Copper recess closed by a bonding anneal: an inverse problem

Problem

Polishing leaves a copper pad recessed by r in silicon nitride at T₀ = 293 K. The pad depth is H = 1000 ± 20 nm. Before bonding, the height h of the copper above the nitride is read on heating. The data are made for the exercise and rounded, with independent standard errors u = 0.15 nm.

T (K): 293, 343, 393, 443, 493
h (nm): -9.1, -7.5, -6.2, -5.0, -3.4

Find r, the dielectric's expansion coefficient α_d, and the largest recess closed by an anneal at 673 K.

Model

Premises: isotropic, linearly elastic copper, stress-free at T₀; vertical frictionless sidewalls; bonded base; rigid, thermally expanding surround; temperature-independent coefficients; first order in strain and r/H. B and G are the bulk and shear moduli, ν is Poisson's ratio, z is vertical, and tension is positive.

Put x = T − T₀, Δα = α_Cu − α_d and e = Δα x > 0. The surround imposes the lateral strain α_d x, so the copper's elastic strains are (−e, −e, w). At the free top,

σ_zz = (B + 4G/3)w − 2(B − 2G/3)e = 0,
w + e = ge, with g = 9B/(3B + 4G) = (1 + ν)/(1 − ν).

This uniform field satisfies equilibrium and the boundary conditions. Its lateral stress, −2Gge, keeps the copper against the walls. The copper rises by H(α_Cu x + w), the nitride by Hα_d x, so

h = −r + sx, with s = HgΔα.

Two identical aligned pads with their nitride faces joined leave a gap −2h. Contact at the anneal value x = xₐ requires, per side,

r ≤ r_max = sxₐ = H xₐ Δα (1 + ν)/(1 − ν).

Inversion

For n = 5 readings with means x̄ and h̄, and S = Σ(xᵢ − x̄)², least squares gives

s = Σ(xᵢ − x̄)hᵢ/S, r = sx̄ − h̄.

The slope fixes the product gΔα; separating α_d needs copper data. Compiled room-temperature values are C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa, C₄₄ = 75.7 GPa (Blaschke) and α_Cu = 16.5 ppm/K (Kaye and Laby). Then B = (C₁₁ + 2C₁₂)/3, and the Voigt and Reuss shear moduli are

G_V = (C₁₁ − C₁₂ + 3C₄₄)/5, G_R = 5/[4/(C₁₁ − C₁₂) + 3/C₄₄].

Assume G is their mean, with half their difference as standard error: G = 47.5 ± 7.3 GPa. Hence ν = 0.345, g = 2.05 and α_d = α_Cu − s/(Hg).

Error propagation

Both h̄ and s are linear in the readings. Their variances are u²/n and u²/S; their covariance is u²Σ(xᵢ − x̄)/(nS) = 0. The fitted height h̄ + s(x − x̄) therefore has the error

u_h(x) = u√[1/n + (x − x̄)²/S].

The error of r is u_h(0), that of r_max is xₐu/√S, and that of the margin r_max − r is u_h(xₐ). Contact occurs at x_c = r/s. To first order δx_c = −δh(x_c)/s, giving the error u_h(x_c)/s.

With B and α_Cu held fixed,

δα_d = −Δα[δs/s − δH/H + 4δG/(3B + 4G)].

The three terms, taken as independent, add in quadrature. Their standard sizes are 3.4%, 2.0% and 4.9%; the shear modulus contributes most.

Results for the model

s = 0.0278 ± 0.0009 nm/K
r = 9.02 ± 0.12 nm
α_d = 2.9 ± 0.9 ppm/K
r_max = 10.56 ± 0.36 nm
r_max − r = 1.54 ± 0.27 nm
Contact temperature T₀ + x_c = 617 ± 8 K

The pads close with a margin of 5.6 standard errors. This prediction follows from the fitted line, so errors in H and G do not enter it. It requires the elastic premise to hold up to the lateral compression at contact, 2Gr/H = 0.86 GPa.

The plot below shows the five readings and the fitted height h = −r + sx against temperature, with lines one standard error u_h above and below, which spread as the fit is extrapolated. The copper reaches the nitride surface at 617 K, well beyond the last reading. Past contact the line describes a pad with a free top, whose height at the 673 K anneal is the margin, 1.54 ± 0.27 nm.

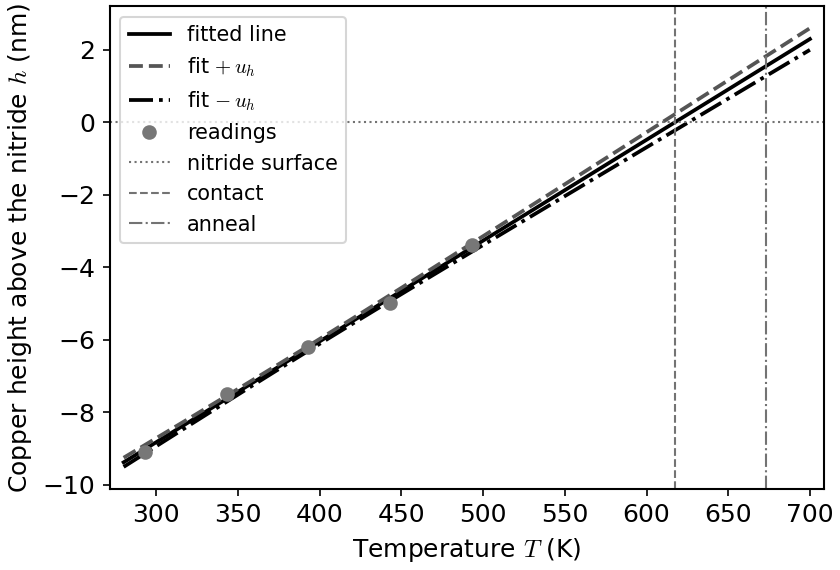

